## Inferring the opening of a notch from its stress exponent

The stress ahead of a sharp notch varies as a power of the distance from the tip, and the notch angle fixes the power. We invert this relation: from stresses sampled ahead of two tips we infer the exponents, openings and load amplitudes, and determine how well such data identify an ideal crack.

### The notch field

The solid is a model glass standing for fused silica: homogeneous, isotropic and linearly elastic, in static plane strain with small strains and no body force. In polar coordinates centred on the tip it occupies $-\alpha<\theta<\alpha$, with $\pi/2<\alpha\le\pi$. The empty wedge has the opening $\gamma=2\pi-2\alpha$, and the ideal crack is the limit $\gamma=0$. Both flanks are free of traction, the load is symmetric about the bisector $\theta=0$, and tension is positive. Angles in formulas are in radians.

Stresses derived from an Airy function $\phi$ satisfy equilibrium, and compatibility requires $\nabla^4\phi=0$. A separable solution even in $\theta$ is

$$\phi=r^{L+1}f(\theta),\qquad f=C_1\cos(L-1)\theta+C_2\cos(L+1)\theta ,$$

because its Laplacian, $4LC_1r^{L-1}\cos(L-1)\theta$, is harmonic. The stresses are

$$\sigma_{rr}=r^{L-1}\left[(L+1)f+f''\right],\qquad \sigma_{\theta\theta}=L(L+1)\,r^{L-1}f,\qquad \sigma_{r\theta}=-L\,r^{L-1}f' .$$

The strain energy near the tip is proportional to $\int_0 r^{2L-1}\,dr$ and is finite for $L>0$. Free flanks require $f(\alpha)=f'(\alpha)=0$. The determinant of these two equations for $C_1$ and $C_2$ is $-F$, where $F=\sin 2L\alpha+L\sin 2\alpha$, so a nonzero field needs

$$\sin 2L\alpha+L\sin 2\alpha=0 . \tag{1}$$

This is Williams' equation for the symmetric field. Division by $2L\alpha$ turns it into

$$\frac{\sin 2L\alpha}{2L\alpha}=-\frac{\sin 2\alpha}{2\alpha}.$$

The right side lies in $[0,1)$, and the left side falls monotonically from 1 to 0 as $2L\alpha$ goes from 0 to $\pi$. That interval therefore holds one root, the smallest positive one, which $L$ denotes from now on. It obeys $L\le\pi/2\alpha<1$, so the stress is singular. It also obeys $L\ge 1/2$, because $F=\sin\alpha\,(1+\cos\alpha)\ge0$ at $L=1/2$. No second root lies below 1, since $F<0$ for $\pi<2L\alpha<2\pi$. For a crack, (1) becomes $\sin 2\pi L=0$ and gives $L=1/2$. No elastic constant enters these results.

Implicit differentiation of (1), with $d\alpha/d\gamma=-1/2$, gives

$$\frac{dL}{d\gamma}=\frac{L\,(\cos 2L\alpha+\cos 2\alpha)}{2\alpha\cos 2L\alpha+\sin 2\alpha}. \tag{2}$$

For $0<\gamma<\pi$ we have $\pi/2<2L\alpha<\pi$ and $\sin2\alpha<0$, so the denominator is negative. Equation (1) gives $|\sin 2L\alpha|<|\sin 2\alpha|$, hence $|\cos 2L\alpha|>|\cos 2\alpha|$, and the numerator is negative too. Thus $L$ rises monotonically from 1/2 to 1 as $\gamma$ goes from 0 to $\pi$, and each exponent in this range belongs to one opening.

### The data

The table lists $\sigma_{\theta\theta}$ on the bisectors of two notches, A and B, of unknown opening and load. The values were made for this exercise and are rounded to 1 MPa.

| $r$ (nm) | Notch A (MPa) | Notch B (MPa) |
|---|---|---|
| 50 | 685 | 885 |
| 100 | 517 | 636 |
| 200 | 404 | 444 |
| 400 | 304 | 319 |
| 800 | 236 | 223 |

We take the singular term to describe the whole stress at these distances:

$$\sigma_{\theta\theta}(r,0)=\sigma_0\,(r/r_0)^{L-1}.$$

The reference length $r_0$ = 200 nm is the geometric mean of the $n=5$ distances. The natural logarithms of the stresses carry independent Gaussian errors of zero mean and standard deviation $s$ = 0.01, rounding included. The distances are treated as free of error until the last subsection.

### Exponents and their errors

Put $x_i=\ln(r_i/r_0)$ and $y_i=\ln(\sigma_i/\mathrm{MPa})$, where $\sigma_i$ is the stress listed at $r_i$. The model is then a straight line of slope $L-1$. Because $\sum x_i=0$, the least-squares equations decouple:

$$\ln\frac{\hat\sigma_0}{\mathrm{MPa}}=\frac1n\sum_i y_i,\qquad \hat L=1+\frac1S\sum_i x_iy_i,\qquad S=\sum_i x_i^2 . \tag{3}$$

Hats mark estimates. Both expressions are linear in the $y_i$, so errors $\delta y_i$ shift them by $\sum\delta y_i/n$ and $\sum x_i\,\delta y_i/S$. Squaring and averaging with $\langle\delta y_i\,\delta y_j\rangle=s^2\delta_{ij}$ gives the standard errors

$$u(\ln\sigma_0)=\frac{s}{\sqrt n},\qquad u(L)=\frac{s}{\sqrt S}. \tag{4}$$

The covariance is $s^2\sum x_i/(nS)=0$. Here $S$ = 4.80, so $u(L)$ = 0.0046 and the relative standard error of $\sigma_0$ is 0.45 %.

| Notch | $\hat L$ | $\hat\sigma_0$ (MPa) | $\chi^2$ |
|---|---|---|---|
| A | 0.6159 | 400.2 | 3.1 |
| B | 0.5027 | 446.7 | 2.4 |

Here $\chi^2$ is the sum of squared residuals divided by $s^2$. Under the model its mean is $n-2=3$ and its standard deviation is $\sqrt6$. Both fits lie within one standard deviation of that mean.

### The opening of notch A

In terms of the opening, (1) reads

$$F=\sin\left[L(2\pi-\gamma)\right]-L\sin\gamma=0 . \tag{5}$$

Solving it for $\gamma$ with the exponent of notch A gives $\hat\gamma$ = 120.1°. To first order the error carries through as

$$u(\gamma)=\frac{u(L)}{dL/d\gamma}. \tag{6}$$

Equation (2) gives $dL/d\gamma$ = 0.188 per radian, so $u(\gamma)$ = 1.39°. Solving (5) directly at $\hat L\pm u(L)$ moves the opening up by 1.37° and down by 1.41°, which confirms the linearisation for this notch.

### Notch B and the zero-opening limit

The exponent of notch B exceeds 1/2 by 0.0027, less than one standard error, so the data are consistent with a crack. The derivative (2) vanishes at $\gamma=0$, and (6) must be replaced there by a higher-order relation. At $L=1/2$,

$$F=\sin\frac\gamma2\left(1-\cos\frac\gamma2\right)=\frac{\gamma^3}{16}+O(\gamma^5),\qquad \frac{\partial F}{\partial L}=-2\pi+O(\gamma^2).$$

Expanding (5) in $L-1/2$ therefore gives

$$L=\frac12+\frac{\gamma^3}{32\pi}+O(\gamma^5),\qquad \gamma\simeq\left[32\pi\left(L-\tfrac12\right)\right]^{1/3}. \tag{7}$$

An error in the exponent thus enters the opening through its cube root. The small excess found for notch B corresponds, by (5), to an opening of 37°.

To obtain an interval without linearising, we accept every opening whose exponent lies within $2u(L)$ of $\hat L$. Since $\hat L$ is Gaussian and unbiased, this set contains the true opening with probability 95.4 %. For notch B the lower limit on the exponent falls below 1/2, so the set starts at $\gamma=0$. The upper limit, $L$ = 0.5119, gives $\gamma$ = 59.4° from (5), and 60.7° from the leading term of (7). The data therefore admit a crack and every opening up to this bound. By (7), halving a small upper bound on $\gamma$ requires an eightfold smaller upper bound on $L-1/2$.

Compared with the exact root of (5), the cubic law (7) follows the exponent closely over the openings allowed for notch B and falls below it at wider ones. Both curves are flat near $\gamma=0$, so the exact $L$ stays under the upper limit for notch B, 0.5119, all the way to 59.4°. The exponent of notch A, 0.6159, meets the exact curve on its steep part, where a small error in $L$ moves the opening little.

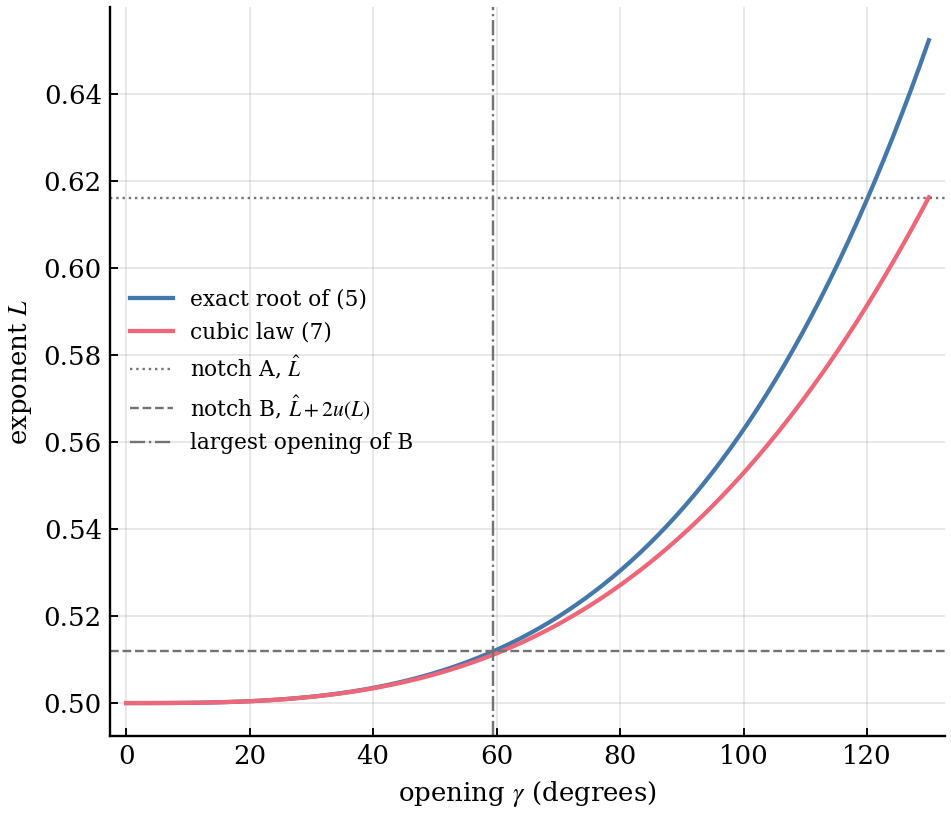

### The load amplitude

Define the notch intensity $K$ by $\sigma_{\theta\theta}(r,0)=K(2\pi r)^{L-1}$, so that

$$K=\sigma_0\,(2\pi r_0)^{1-L}.$$

For a crack this is the mode I stress intensity factor $K_{\mathrm I}$. Let $k$ be the numerical value of $K$ in $\mathrm{MPa\,m}^{1-L}$. Then $\ln k=\ln(\sigma_0/\mathrm{MPa})+(1-L)\Lambda$, with $\Lambda=\ln(2\pi r_0/1\,\mathrm m)$ = −13.6. The two estimates in (3) are uncorrelated, so their variances add:

$$u^2(\ln k)=s^2\left(\frac1n+\frac{\Lambda^2}{S}\right). \tag{8}$$

We find $k$ = 2.17 for notch A and $k$ = 0.52 for notch B, each with $u(\ln k)$ = 0.062. The second term dominates, because the fitted exponent carries the stress from $2\pi r_0$ to the unit length of one metre.

If notch B is known independently to be a crack, $L=1/2$ is imposed and that term drops out. The estimate of $\sigma_0$ is unchanged, since $\sum x_i=0$. The result is $K_{\mathrm I}$ = (0.501 ± 0.002) $\mathrm{MPa\,m}^{1/2}$.

### Errors common to all readings

A common calibration factor adds the same constant to every $y_i$. By (3) it rescales $\hat\sigma_0$ and leaves $\hat L$, and hence the opening, unchanged.

A misplaced tip changes the exponent. If every true distance exceeds the listed one by $d$, then $\delta y_i=(L-1)\ln(1+d/r_i)$, and (3) gives the bias

$$\Delta L=\frac{L-1}{S}\sum_i x_i\ln\left(1+\frac{d}{r_i}\right). \tag{9}$$

Take an assumed offset $d$ = 1 nm. For notch A the bias is 0.0025, which shifts the opening by 0.8° to first order. For an ideal crack it is 0.0032, which (5) converts into an apparent opening of 39°. This bias exceeds the whole excess over 1/2 found for notch B. The same offset that moves the opening of notch A by less than its standard error can thus account for the entire fitted opening of notch B.